Dear colleague,

The oxygen flux that keeps the feet of polysilicon word lines covered during the overetch follows from a count of oxygen atoms at the wall. I set the count out as a problem for a memory array with 60 nm spaces in pulsed HBr/O$_2$, and then solve it. All data describe a model system, so the numerical answers belong to that model.

\section*{Problem}

Long parallel polysilicon lines with vertical walls stand on a gate oxide. The main etch has cleared the floor of the spaces. During the overetch, charge on the floor deflects some of the ions into the lowest part of the walls, the foot. A thin oxide film covers the foot. If the ions clear this film, bare silicon is exposed and a notch can start.

The premises are these.
\begin{enumerate}
\item Ions arrive during the on-phase of each pulse and not during the off-phase. Of the ions that enter a space of width $w$, a fraction $f$ strikes two foot bands, one on each wall, each of height $b$. The two bands share these ions equally, and the ions spread uniformly over each band.
\item Each ion that strikes a band removes on average $Y_{\mathrm{ox}}$ formula units of SiO$_2$. The removed units leave the space, and no other process removes oxide.
\item Oxygen atoms arrive at a flux that is steady through the pulse period. A fraction $s$ of the atoms that strike the band is built into SiO$_2$, two atoms per formula unit. The fraction $s$ does not depend on the film thickness.
\item The silicon in new oxide comes from silicon bromide fragments on the wall, and their supply does not limit the growth. Part (e) replaces this premise.
\end{enumerate}

Every flux is a number of particles per area and time. The ion flux refers to the horizontal plane of the mouth of the space, and the local oxygen flux $\Gamma_{\mathrm O}$ refers to the vertical wall. The data are:

\begin{center}
\begin{tabular}{ll}
width of the space & $w=60$ nm\\
depth from mouth to gate oxide & $H=120$ nm\\
height of each foot band (assumed) & $b=10$ nm\\
fraction of ions striking the bands (assumed) & $f=0.2$\\
oxide yield per striking ion (assumed) & $Y_{\mathrm{ox}}=0.1$\\
oxygen sticking fraction (assumed) & $s=0.2$\\
initial film, SiO$_2$ units per area (assumed) & $N_0=10$ nm$^{-2}$\\
silicon atoms per volume of line (assumed) & $n_{\mathrm{Si}}=50$ nm$^{-3}$\\
pulse period & $T_{\mathrm p}=1$ ms\\
duty factor (on-time over period) & $D=0.2$\\
ion flux in the on-phase & $\Gamma_{\mathrm{on}}=100$ nm$^{-2}$\,s$^{-1}$\\
present oxygen flux at the foot & $\Gamma_{\mathrm O}=8$ nm$^{-2}$\,s$^{-1}$\\
duration of the overetch & $t_{\mathrm{oe}}=40$ s\\
gas temperature & $T=400$ K\\
mass of an oxygen atom & $m=16$ amu
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Find the smallest ratio of local oxygen flux to ion flux at which the film is replaced as fast as it is removed.
\item[(b)] Show what the pulses change, and find a film reserve that is sufficient to survive the on-phases if the flux condition of part (a) holds.
\item[(c)] Decide whether the present recipe protects the foot for the whole overetch.
\item[(d)] Choose an oxygen flux at the mouth of the space that guarantees 1.25 times the smallest local flux everywhere in the bands. Express it as a partial pressure of atomic oxygen.
\item[(e)] Find how far the wall recedes under the choice of part (d) if the line itself has to supply the silicon for the oxide.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The balance at the foot}

Let $\Gamma_{\mathrm i}$ be the ion flux averaged over a pulse period. With no ions in the off-phase,
\begin{equation}
\Gamma_{\mathrm i}=D\,\Gamma_{\mathrm{on}}
=0.2\times 100\ \mathrm{nm^{-2}\,s^{-1}}
=20\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
Take a length $L$ of the space. Ions enter it at the rate $\Gamma_{\mathrm i}wL$, and $f\Gamma_{\mathrm i}wL$ of them per unit time strike the foot bands. The two bands have the total area $2bL$. The mean ion flux on a band is therefore
\begin{equation}
\Gamma_{\mathrm b}=\frac{f\,w\,\Gamma_{\mathrm i}}{2b}
=\frac{0.2\times 60\ \mathrm{nm}}{2\times 10\ \mathrm{nm}}\times 20\ \mathrm{nm^{-2}\,s^{-1}}
=12\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
Each of these ions removes $Y_{\mathrm{ox}}$ formula units, so the mean removal rate per area is
\begin{equation}
A=Y_{\mathrm{ox}}\Gamma_{\mathrm b}
=\frac{Y_{\mathrm{ox}}\,f\,w\,\Gamma_{\mathrm i}}{2b}
=1.20\ \mathrm{nm^{-2}\,s^{-1}} .
\label{eq:A}
\end{equation}
The oxygen captured per area and time is $s\Gamma_{\mathrm O}$. Since a formula unit takes two atoms, oxide forms at the rate
\begin{equation}
S=\frac{s\,\Gamma_{\mathrm O}}{2} .
\label{eq:S}
\end{equation}
The film does not shrink from one period to the next if $S\ge A$. The factor 2 from the two walls in $A$ cancels the factor 2 from the two oxygen atoms in $S$, and what remains is
\begin{equation}
\frac{\Gamma_{\mathrm O}}{\Gamma_{\mathrm i}}\ \ge\ r_{\min}=\frac{f\,w\,Y_{\mathrm{ox}}}{b\,s} .
\label{eq:main}
\end{equation}
The lengths cancel and the ratio is a pure number:
\begin{equation}
r_{\min}=\frac{0.2\times 60\ \mathrm{nm}\times 0.1}{10\ \mathrm{nm}\times 0.2}=0.600 .
\end{equation}
For the given ion flux, the foot needs a local oxygen flux of at least
\begin{equation}
\Gamma_{\mathrm O,\min}=r_{\min}\Gamma_{\mathrm i}=12\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}

\subsection*{(b) What the pulses change}

The ratio in (\ref{eq:main}) contains the period-averaged ion flux. If you prefer to quote the on-phase flux, insert $\Gamma_{\mathrm i}=D\Gamma_{\mathrm{on}}$. The condition then reads
\begin{equation}
\frac{\Gamma_{\mathrm O}}{\Gamma_{\mathrm{on}}}\ \ge\ D\,r_{\min}=0.120 .
\end{equation}
The duty factor enters because oxygen also arrives in the off-phase, when there is no removal.

An average balance does not by itself exclude that the film vanishes within one on-phase. Let $N(t)$ be the number of SiO$_2$ units per area of the band, with $t=0$ at the start of an on-phase. As long as the film exists,
\begin{equation}
\frac{dN}{dt}=S-\frac{A}{D}\quad\mbox{(on-phase)},\qquad
\frac{dN}{dt}=S\quad\mbox{(off-phase)} .
\end{equation}
The average of this rate over a period is $S-A$. Compare $N(t)$ with the straight line $N_0+(S-A)t$. In the on-phase, the rate of $N$ differs from the slope of the line by $-A(1-D)/D$. After the on-time $DT_{\mathrm p}$, the film lies below the line by
\begin{equation}
\delta=A\,(1-D)\,T_{\mathrm p} .
\end{equation}
In the off-phase the difference in rate is $+A$. Over the off-time $(1-D)T_{\mathrm p}$ this restores exactly $\delta$, and the film meets the line again at the end of the period. Hence, at every time before the film is gone,
\begin{equation}
N_0+(S-A)t-\delta\ \le\ N(t)\ \le\ N_0+(S-A)t .
\label{eq:bounds}
\end{equation}

Both halves of this inequality are useful. If $S\ge A$ and $N_0>\delta$, the lower bound stays positive, and the foot remains covered however long the overetch lasts. If $S<A$, the upper bound reaches zero after a finite time, whatever the initial film. Condition (\ref{eq:main}) is thus necessary for protection without a time limit, and together with $N_0>\delta$ it is sufficient.

With the data,
\begin{equation}
\delta=1.20\ \mathrm{nm^{-2}\,s^{-1}}\times(1-0.2)\times 1\ \mathrm{ms}
=960\ \mathrm{\mu m^{-2}} .
\end{equation}
The initial film holds 10 units per nm$^2$, which is 1.04 × 10⁴ times $\delta$. The reserve condition is met, and the decision rests on the average balance.

\subsection*{(c) Verdict on the present recipe}

The present flux ratio is
\begin{equation}
\frac{\Gamma_{\mathrm O}}{\Gamma_{\mathrm i}}
=\frac{8\ \mathrm{nm^{-2}\,s^{-1}}}{20\ \mathrm{nm^{-2}\,s^{-1}}}
=0.400,
\end{equation}
which is below $r_{\min}=0.600$. The film therefore shrinks. By (\ref{eq:S}), oxide forms at the rate
\begin{equation}
S=\frac{0.2\times 8\ \mathrm{nm^{-2}\,s^{-1}}}{2}=0.800\ \mathrm{nm^{-2}\,s^{-1}},
\end{equation}
and the mean net loss is
\begin{equation}
A-S=0.400\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
According to (\ref{eq:bounds}), the film disappears at a time $t_{\mathrm b}$ with
\begin{equation}
\frac{N_0-\delta}{A-S}\ \le\ t_{\mathrm b}\ \le\ \frac{N_0}{A-S}
=\frac{10\ \mathrm{nm^{-2}}}{0.400\ \mathrm{nm^{-2}\,s^{-1}}}
=25\ \mathrm{s} .
\end{equation}
The two bounds differ by $\delta/(A-S)=2.40$ ms. The overetch lasts 40 s, so the film is gone before it ends. For at least the last 15 s, the foot lacks the oxide reserve that it had at the start, and the present recipe fails the test.

The same calculation shows how a short overetch can pass while a longer one fails at identical fluxes. The initial film pays for the deficit until it is used up. A clean foot after a short overetch is therefore no proof that (\ref{eq:main}) holds.

The film lasts longer as the local oxygen flux rises, but it outlasts the overetch of 40 s only above 9.50 nm$^{-2}$\,s$^{-1}$, and its lifetime grows without limit only as the flux approaches $\Gamma_{\mathrm O,\min}$. The curve is the upper bound $N_0/(A-S)$ on $t_{\mathrm b}$ as a function of $\Gamma_{\mathrm O}$, with the initial film $N_0=10$ nm$^{-2}$ and the period-averaged ion flux $\Gamma_{\mathrm i}=20$ nm$^{-2}$\,s$^{-1}$ held fixed.

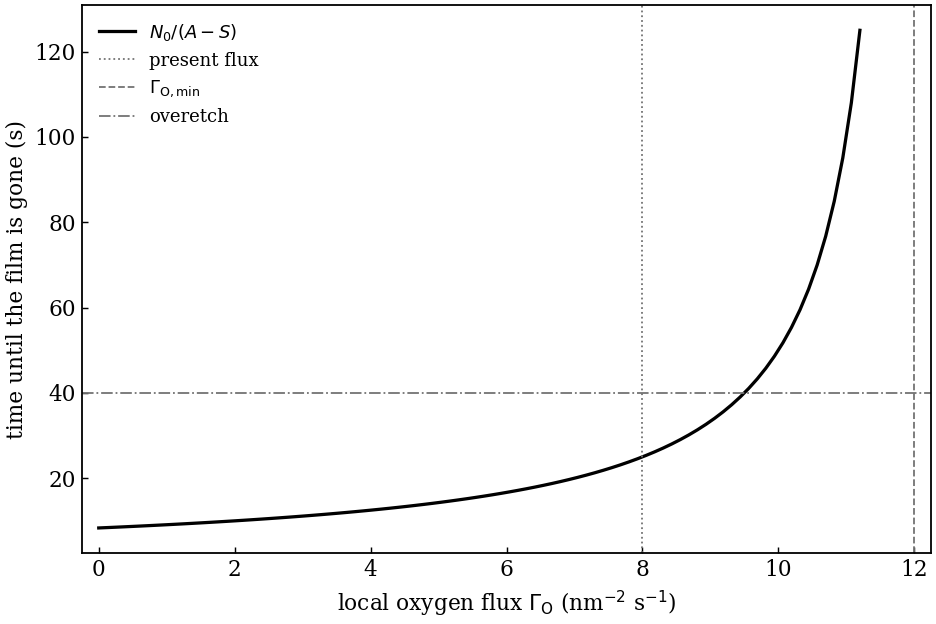

\subsection*{(d) The oxygen flux at the mouth}

Condition (\ref{eq:main}) contains the flux at the foot, whereas you set the flux above the wafer. To connect the two, I add three premises. Atomic oxygen above the mouth is a Maxwellian gas at rest. Atoms cross the space without collisions in the gas. The length of the space is so large that it may be taken as infinite.

Let $\Gamma_0$ be the oxygen flux through the horizontal mouth plane. Consider a point on the wall at depth $z$. An element $dx\,dy$ of the mouth lies at the horizontal distance $x$ from this wall and at the distance $y$ along the line. Its separation from the point is $\rho=(x^2+y^2+z^2)^{1/2}$. The direction of flight makes an angle of cosine $z/\rho$ with the normal of the mouth and an angle of cosine $x/\rho$ with the normal of the wall. A flux from a Maxwellian gas follows the cosine law, so the flux that reaches the wall directly is
\begin{equation}
\Gamma_{\mathrm{dir}}(z)=\Gamma_0\int_0^{w}dx\int_{-\infty}^{\infty}dy\,
\frac{x\,z}{\pi\,(x^2+y^2+z^2)^2} .
\end{equation}
The integral over $y$ follows from
\begin{equation}
\int_{-\infty}^{\infty}\frac{dy}{(a^2+y^2)^2}=\frac{\pi}{2a^3},\qquad a^2=x^2+z^2,
\end{equation}
and the remaining integral over $x$ is elementary:
\begin{equation}
\Gamma_{\mathrm{dir}}(z)=\Gamma_0\int_0^{w}\frac{x\,z\,dx}{2(x^2+z^2)^{3/2}}
=\Gamma_0F(z),\qquad
F(z)=\frac12\left(1-\frac{z}{\sqrt{z^2+w^2}}\right) .
\label{eq:F}
\end{equation}
At the mouth, $F$ tends to $1/2$, since a vertical wall element there faces the gas with half of its hemisphere. The derivative
\begin{equation}
\frac{dF}{dz}=-\frac{w^2}{2(z^2+w^2)^{3/2}}
\end{equation}
is negative, so within the band the direct flux is smallest at the gate oxide, $z=H$. There
\begin{equation}
F(H)=\frac12\left(1-\frac{120\ \mathrm{nm}}{\sqrt{(120\ \mathrm{nm})^2+(60\ \mathrm{nm})^2}}\right)=0.0528 .
\end{equation}

Atoms that have bounced from other surfaces add to the direct flux and cannot reduce it. Hence $\Gamma_{\mathrm O}\ge\Gamma_0F(H)$ everywhere in the band, and the requirement is guaranteed if the direct flux alone meets it. With the margin $M=1.25$,
\begin{equation}
\Gamma_0=\frac{M\,\Gamma_{\mathrm O,\min}}{F(H)}
=\frac{1.25\times 12\ \mathrm{nm^{-2}\,s^{-1}}}{0.0528}
=284\ \mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
This choice is sufficient. Because bounced atoms are left out, a smaller mouth flux may also satisfy (\ref{eq:main}).

For the pressure, let $n$ be the density of atomic oxygen above the mouth. Averaging the downward velocity over the Maxwell distribution gives $\Gamma_0=n\sqrt{k_{\mathrm B}T/(2\pi m)}$. With $p_{\mathrm O}=nk_{\mathrm B}T$ this becomes
\begin{equation}
p_{\mathrm O}=\Gamma_0\sqrt{2\pi m k_{\mathrm B}T}
=8.63\ \mathrm{mPa} .
\end{equation}
This is the partial pressure of oxygen atoms, not of the O$_2$ feed. The design also presumes that $\Gamma_{\mathrm{on}}$, $f$, $Y_{\mathrm{ox}}$ and $s$ keep their values when the oxygen flux is raised.

The margin can be translated into tolerances. Suppose that one wall receives a share $q$ of the ions that strike the feet, instead of one half. The flux on its band is $qfw\Gamma_{\mathrm i}/b$, and the required ratio becomes $2q\,r_{\min}$. The chosen flux still satisfies it for
\begin{equation}
q\le\frac{M}{2}=0.625 .
\end{equation}
Alternatively, suppose that the sharing is equal but the same fraction $f$ is concentrated in a lower band. Since $r_{\min}$ varies as $1/b$, the height may shrink to $b/M=8$ nm before the margin is used up.

\subsection*{(e) If the line supplies the silicon}

Now replace premise 4: every silicon atom in new oxide is taken from the line. The oxide cover can still be maintained, because (\ref{eq:A}) and (\ref{eq:S}) count formula units without regard to the origin of the silicon. The wall, however, pays one silicon atom for each unit formed. Over the overetch it loses $St_{\mathrm{oe}}$ atoms per area, and the boundary of the silicon recedes by
\begin{equation}
d=\frac{S\,t_{\mathrm{oe}}}{n_{\mathrm{Si}}} .
\end{equation}
The design of part (d) guarantees $S\ge MA$, so
\begin{equation}
d\ \ge\ \frac{M\,A\,t_{\mathrm{oe}}}{n_{\mathrm{Si}}}
=\frac{1.25\times 1.20\ \mathrm{nm^{-2}\,s^{-1}}\times 40\ \mathrm{s}}{50\ \mathrm{nm^{-3}}}
=1.20\ \mathrm{nm} .
\end{equation}
The flux condition therefore guarantees a covered foot. It guarantees an unmoved silicon boundary when the silicon of the oxide comes from deposited fragments, as premise 4 states. Without that supply, more oxygen gives more cover and also more recession, since $d$ is proportional to $\Gamma_{\mathrm O}$.

\subsection*{Answers}

\begin{enumerate}
\item[(a)] The local oxygen flux must be at least $r_{\min}=fwY_{\mathrm{ox}}/(bs)=0.600$ times the period-averaged ion flux, which is 12 nm$^{-2}$\,s$^{-1}$.
\item[(b)] Relative to the on-phase ion flux the threshold is 0.120. If the flux condition holds, a film of more than 960 SiO$_2$ units per $\mathrm{\mu m^2}$ is sufficient to survive the on-phases, and the initial film exceeds this.
\item[(c)] The present recipe fails: the film is gone after 25 s of a 40 s overetch.
\item[(d)] A mouth flux of 284 nm$^{-2}$\,s$^{-1}$, or 8.63 mPa of atomic oxygen, guarantees the local flux with the margin 1.25.
\item[(e)] If the line supplies the silicon, its wall recedes by at least 1.20 nm during the overetch.
\end{enumerate}

With best regards,

your colleague from theory